# Uniform nitrogen gives the least equivalent oxide thickness at fixed dose

**Statement.** An oxynitride film occupies $0\le x\le L$. Its relative permittivity rises linearly with the local nitrogen fraction $y(x)$,
$$\kappa(x)=\kappa_0+b\,y(x),\qquad \kappa_0>0,\quad b>0,\quad 0\le y\le y_m .$$
Among all profiles with the same thickness $L$ and the same nitrogen dose $N$, the equivalent oxide thickness
$$t_{\rm eq}=\kappa_{\rm ref}\int_0^L\frac{dx}{\kappa(x)}$$
is least for the uniform profile. Here $\kappa_{\rm ref}=$ 3.9 is the reference permittivity fixed by convention. Profiles are piecewise continuous, and $y_m$ is the upper end of the range in which the linear law is taken to hold.

The comments below are attached to the phrases of this statement.

## 1. On "nitrogen fraction" and "dose"

The permittivity is given through a fraction, whereas the dose counts atoms per area. A link between the two is needed. The premise is that the total atomic density $n_0$ is the same at every depth and for every profile compared. The nitrogen density is then $n_0\,y(x)$, and
$$N=n_0\int_0^L y(x)\,dx .$$
Fixing $N$ and $L$ therefore fixes the depth average
$$\bar y=\frac1L\int_0^L y\,dx=\frac{N}{n_0L}.$$
An average of values between 0 and $y_m$ lies between 0 and $y_m$. The uniform profile $y=\bar y$ is thus one of the permitted profiles, and it carries the prescribed dose.

## 2. On "the integral of $1/\kappa$"

The film is planar and laterally uniform, contains no charge, and responds locally and linearly. Let the electrodes carry charges $\pm Q$ per area. Gauss's law makes the electric displacement the same at every depth and equal to $Q$, so the field is
$$E(x)=\frac{Q}{\varepsilon_0\kappa(x)} .$$
The voltage is the integral of the field, and the capacitance per area follows:
$$V=\frac{Q}{\varepsilon_0}\int_0^L\frac{dx}{\kappa},\qquad \frac{C}{A}=\frac QV=\frac{\varepsilon_0}{\int_0^L dx/\kappa}.$$
The equivalent oxide thickness is defined as the thickness of a uniform film of permittivity $\kappa_{\rm ref}$ with the same capacitance per area:
$$\frac{\varepsilon_0\kappa_{\rm ref}}{t_{\rm eq}}=\frac{\varepsilon_0}{\int_0^L dx/\kappa}.$$
Solving for $t_{\rm eq}$ gives the integral in the statement. Least equivalent thickness and greatest capacitance are the same condition. The capacitance meant here is that of the film, without any series contribution from the electrodes.

## 3. On "convexity"

Differentiating twice with respect to $y$ gives
$$\frac{d^2}{dy^2}\,\frac1{\kappa_0+by}=\frac{2b^2}{(\kappa_0+by)^3}>0 ,$$
so $1/\kappa$ is a strictly convex function of $y$. Jensen's inequality would now finish the proof. An algebraic identity does the same work and also yields the size of the difference.

Write $\bar\kappa=\kappa_0+b\bar y$. For any positive $\kappa$,
$$\frac1\kappa-\frac1{\bar\kappa}+\frac{\kappa-\bar\kappa}{\bar\kappa^2}
=\frac{\bar\kappa^2-\kappa\bar\kappa+\kappa(\kappa-\bar\kappa)}{\kappa\bar\kappa^2}
=\frac{(\kappa-\bar\kappa)^2}{\kappa\,\bar\kappa^2}.$$
The first two terms on the left compare the actual profile with the uniform one. The third is linear in the deviation $\kappa-\bar\kappa=b(y-\bar y)$.

## 4. On "the same dose"

This is the step at which the constraint enters. Integrate the identity over the film. The linear term gives
$$\frac{b}{\bar\kappa^2}\int_0^L (y-\bar y)\,dx=0,$$
because $\bar y$ is the depth average. With the uniform-film value
$$t_u=\frac{\kappa_{\rm ref}L}{\bar\kappa},$$
what remains is
$$\boxed{\,t_{\rm eq}-t_u=\frac{\kappa_{\rm ref}\,b^2}{\bar\kappa^2}\int_0^L\frac{(y-\bar y)^2}{\kappa_0+b\,y}\,dx\;\ge 0\,}$$
The denominator is positive and the numerator is a square, which proves the statement. No assumption of small deviations has been made.

## 5. On "least for the uniform profile"

A lower bound leaves open whether another profile reaches it as well. Suppose $t_{\rm eq}=t_u$. The integral of a non-negative, piecewise continuous function is then zero, so the function vanishes wherever it is continuous. Hence $y=\bar y$ at every depth, except possibly at isolated points that do not affect the integral. The minimiser is unique in this sense.

A stationarity argument alone would be weaker. With a multiplier $\lambda$ for the dose, it gives $-b/\kappa^2=\lambda$ and hence a constant $\kappa$, but it does not tell a minimum from a maximum. The boxed formula settles that for deviations of any size.

## 6. On the size of the penalty

Let $s^2=\frac1L\int_0^L(y-\bar y)^2dx$ be the variance of the fraction over depth, and let $\kappa_{\min}$ and $\kappa_{\max}$ be bounds of $\kappa$ in the film. Replacing the denominator in the boxed integral by its bounds gives
$$\frac{\kappa_{\rm ref}L\,b^2s^2}{\bar\kappa^2\,\kappa_{\max}}\;\le\; t_{\rm eq}-t_u\;\le\;\frac{\kappa_{\rm ref}L\,b^2s^2}{\bar\kappa^2\,\kappa_{\min}} .$$
The penalty for non-uniformity is second order in the deviation from the mean.

## 7. On the average permittivity

The depth average of $\kappa$ is $\kappa_0+b\bar y=\bar\kappa$ for every profile with the given dose. A calculation that inserted this arithmetic mean into $\kappa_{\rm ref}L/\kappa$ would return $t_u$ for all of them and miss the effect. Layers in series require the harmonic mean,
$$\kappa_h=\frac{L}{\int_0^L dx/\kappa},\qquad t_{\rm eq}=\frac{\kappa_{\rm ref}L}{\kappa_h}.$$
The boxed result is equivalent to $\kappa_h\le\bar\kappa$.

The gain can be traced to a transfer between two thin slabs of equal thickness $w$, one nitrogen-poor with permittivity $\kappa_p$ and one nitrogen-rich with permittivity $\kappa_r>\kappa_p$. Raise the fraction in the poor slab by $\delta$ and lower it in the rich slab by $\delta$. The dose is unchanged, and at $\delta=0$
$$\frac{dt_{\rm eq}}{d\delta}=-\kappa_{\rm ref}\,w\,b\left(\frac1{\kappa_p^2}-\frac1{\kappa_r^2}\right)<0 .$$
A nitrogen atom lowers the equivalent thickness more where the permittivity is small, because the field is larger there.

## 8. On "rises linearly"

A rising permittivity does not suffice by itself. Let $\kappa=g(y)$ with $g$ positive and twice differentiable. Then
$$\frac{d^2}{dy^2}\frac1g=\frac{2g'^2-g\,g''}{g^3}.$$
If $2g'^2\ge g\,g''$ throughout the range, $1/g$ is convex and lies on or above its tangent at $\bar y$. Integrating the tangent inequality removes the linear term as in comment 4, and the uniform profile again gives the least value. A linear law has $g''=0$ and meets the condition.

The law $g=1/(\alpha-\beta y)$, with $\alpha,\beta>0$ and $\alpha-\beta y>0$, also rises with $y$, but for it $2g'^2=g\,g''$. Then
$$t_{\rm eq}=\kappa_{\rm ref}\int_0^L(\alpha-\beta y)\,dx=\kappa_{\rm ref}L(\alpha-\beta\bar y),$$
which is the same for every profile with the given dose. If $1/g$ is strictly concave, the tangent inequality is reversed and the uniform profile gives the greatest value. The linear law is therefore a working premise of the result.

## 9. On "the same thickness"

Suppose that the film thickens while the dose stays fixed and uniformly spread. Then $\bar y=N/(n_0L)$ falls as $1/L$, and differentiating $t_u=\kappa_{\rm ref}L/(\kappa_0+b\bar y)$ gives
$$\frac{dt_u}{dL}=\kappa_{\rm ref}\,\frac{\bar\kappa+b\bar y}{\bar\kappa^2}=\kappa_{\rm ref}\,\frac{\kappa_0+2b\bar y}{\bar\kappa^2}>0 .$$
Spreading nitrogen within a given film lowers the equivalent thickness. Diluting it by added film thickness raises the uniform-film value. An anneal that does both needs both contributions, so the statement is restricted to fixed $L$.

## 10. On broadening that stops short of uniformity

That the uniform profile is best does not yet show that each partial step towards it helps. For diffusion this can be proved. Let the anneal obey
$$\frac{\partial y}{\partial t}=\frac{\partial}{\partial x}\!\left(D\,\frac{\partial y}{\partial x}\right),\qquad \frac{\partial y}{\partial x}=0\ \text{ at }x=0,L,$$
with diffusivity $D>0$, smooth $D$ and $y$, and fixed $L$. Integrating the equation over depth leaves the boundary fluxes, which vanish, so the dose is conserved. Differentiating $t_{\rm eq}$ and integrating by parts gives
$$\frac{dt_{\rm eq}}{dt}
=-\kappa_{\rm ref}b\int_0^L\frac{1}{\kappa^2}\frac{\partial}{\partial x}\!\left(D\frac{\partial y}{\partial x}\right)dx
=\kappa_{\rm ref}b\int_0^L D\,\frac{\partial y}{\partial x}\,\frac{\partial}{\partial x}\frac1{\kappa^2}\,dx .$$
Since $\partial_x\kappa^{-2}=-2b\,\kappa^{-3}\,\partial_x y$,
$$\frac{dt_{\rm eq}}{dt}=-2\kappa_{\rm ref}b^2\int_0^L\frac{D}{\kappa^3}\left(\frac{\partial y}{\partial x}\right)^2dx\le0 .$$
The equivalent thickness falls for as long as any gradient remains.

## 11. On the opposite extreme

The same premises give an upper bound. With $\kappa_m=\kappa_0+by_m$, the chord of $1/\kappa$ between $y=0$ and $y=y_m$ exceeds the function by
$$\left(1-\frac{y}{y_m}\right)\frac1{\kappa_0}+\frac{y}{y_m}\frac1{\kappa_m}-\frac1\kappa=\frac{b^2\,y\,(y_m-y)}{\kappa_0\,\kappa_m\,\kappa}\ge0 .$$
Integration over depth gives
$$t_{\rm eq}\le t_{\max}=\kappa_{\rm ref}L\left[\left(1-\frac{\bar y}{y_m}\right)\frac1{\kappa_0}+\frac{\bar y}{y_m}\frac1{\kappa_m}\right].$$
The bound is reached when the film is divided into nitrogen-free layers and layers at $y_m$. The depth at which the rich layers lie does not matter, since the integral of $1/\kappa$ is unchanged when layers are reordered.

## 12. Illustration: a post-annealed oxynitride

Take a model film of thickness $L=$ 2 nm with a nitrogen dose $N=$ 3 × 10¹⁵ cm⁻². The assumed parameters are an atomic density $n_0=$ 7 × 10²² cm⁻³, a nitrogen-free permittivity $\kappa_0=$ 3.9 and a slope $b=$ 6. The linear law is assumed up to $y_m=4/7$, the nitrogen share of the atoms in the formula Si₃N₄. The mean fraction is $\bar y=$ 0.214, and the mean permittivity is $\bar\kappa=$ 5.19.

The profile before the anneal is assumed to be richest at $x=0$:
$$y(x)=\bar y\left[1+m\cos\frac{\pi x}{L}\right],$$
with an assumed initial modulation $m_0=$ 0.9. The cosine integrates to zero over the film, so the dose does not depend on $m$. The slope of the profile vanishes at both ends. For constant $D$, insertion into the diffusion equation gives
$$m(t)=m_0\,e^{-\pi^2Dt/L^2}.$$

For the equivalent thickness set $\theta=\pi x/L$ and $a=b\bar ym$, where $0\le a<\bar\kappa$. The substitution $u=\tan(\theta/2)$ yields
$$\int_0^\pi\frac{d\theta}{\bar\kappa+a\cos\theta}=\int_0^\infty\frac{2\,du}{(\bar\kappa+a)+(\bar\kappa-a)u^2}=\frac{\pi}{\sqrt{\bar\kappa^2-a^2}} .$$
Multiplying by $\kappa_{\rm ref}L/\pi$ gives
$$t_{\rm eq}=\frac{\kappa_{\rm ref}L}{\sqrt{\bar\kappa^2-(b\bar ym)^2}} .$$
This decreases as $m$ decreases and reaches $t_u$ at $m=0$.

The anneal lasts 60 s with an assumed diffusivity $D=$ 5 × 10⁻¹⁷ cm²/s, at fixed thickness and without loss of nitrogen.

| State | $m$ | $y$ at $x=0$ | $y$ at $x=L$ | $t_{\rm eq}$ (nm) |
|---|---|---|---|---|
| Before anneal | 0.9 | 0.407 | 0.0214 | 1.543 |
| After anneal | 0.429 | 0.306 | 0.122 | 1.513 |
| Uniform limit | 0 | 0.214 | 0.214 | 1.504 |

Before the anneal the film lies 0.0389 nm above the uniform limit. With $s^2=\bar y^2m_0^2/2$, comment 6 places this penalty between 0.0306 nm and 0.0482 nm. The segregated arrangement of comment 11 would have $t_{\max}=$ 1.649 nm.

The anneal lowers the equivalent oxide thickness of the model film by 0.0303 nm, which is 77.9 % of the reduction available from redistribution at this dose and thickness.

The equivalent oxide thickness $t_{\rm eq}$ of the model film is plotted against anneal time, with $L=$ 2 nm, $N=$ 3 × 10¹⁵ cm⁻², $m_0=$ 0.9 and $D=$ 5 × 10⁻¹⁷ cm²/s held fixed, along with the other parameters of the model. It falls fastest at the start and then levels off towards the uniform limit $t_u$. By the end of the 60 s anneal, marked by the vertical line, most of the possible reduction has been obtained.

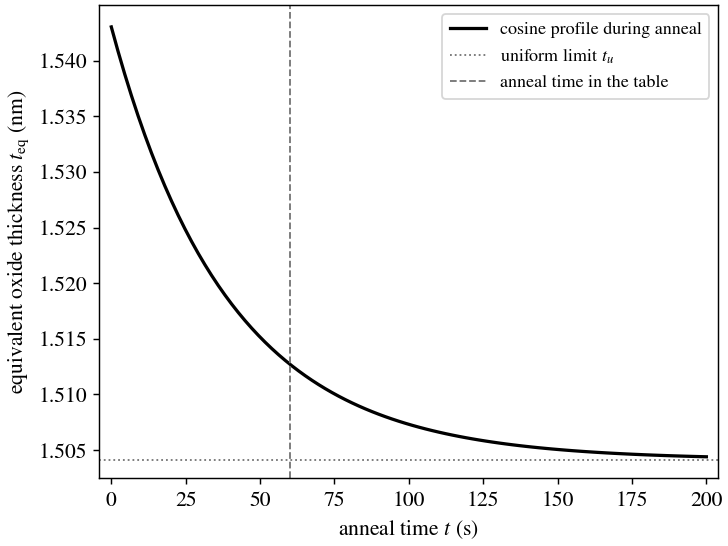

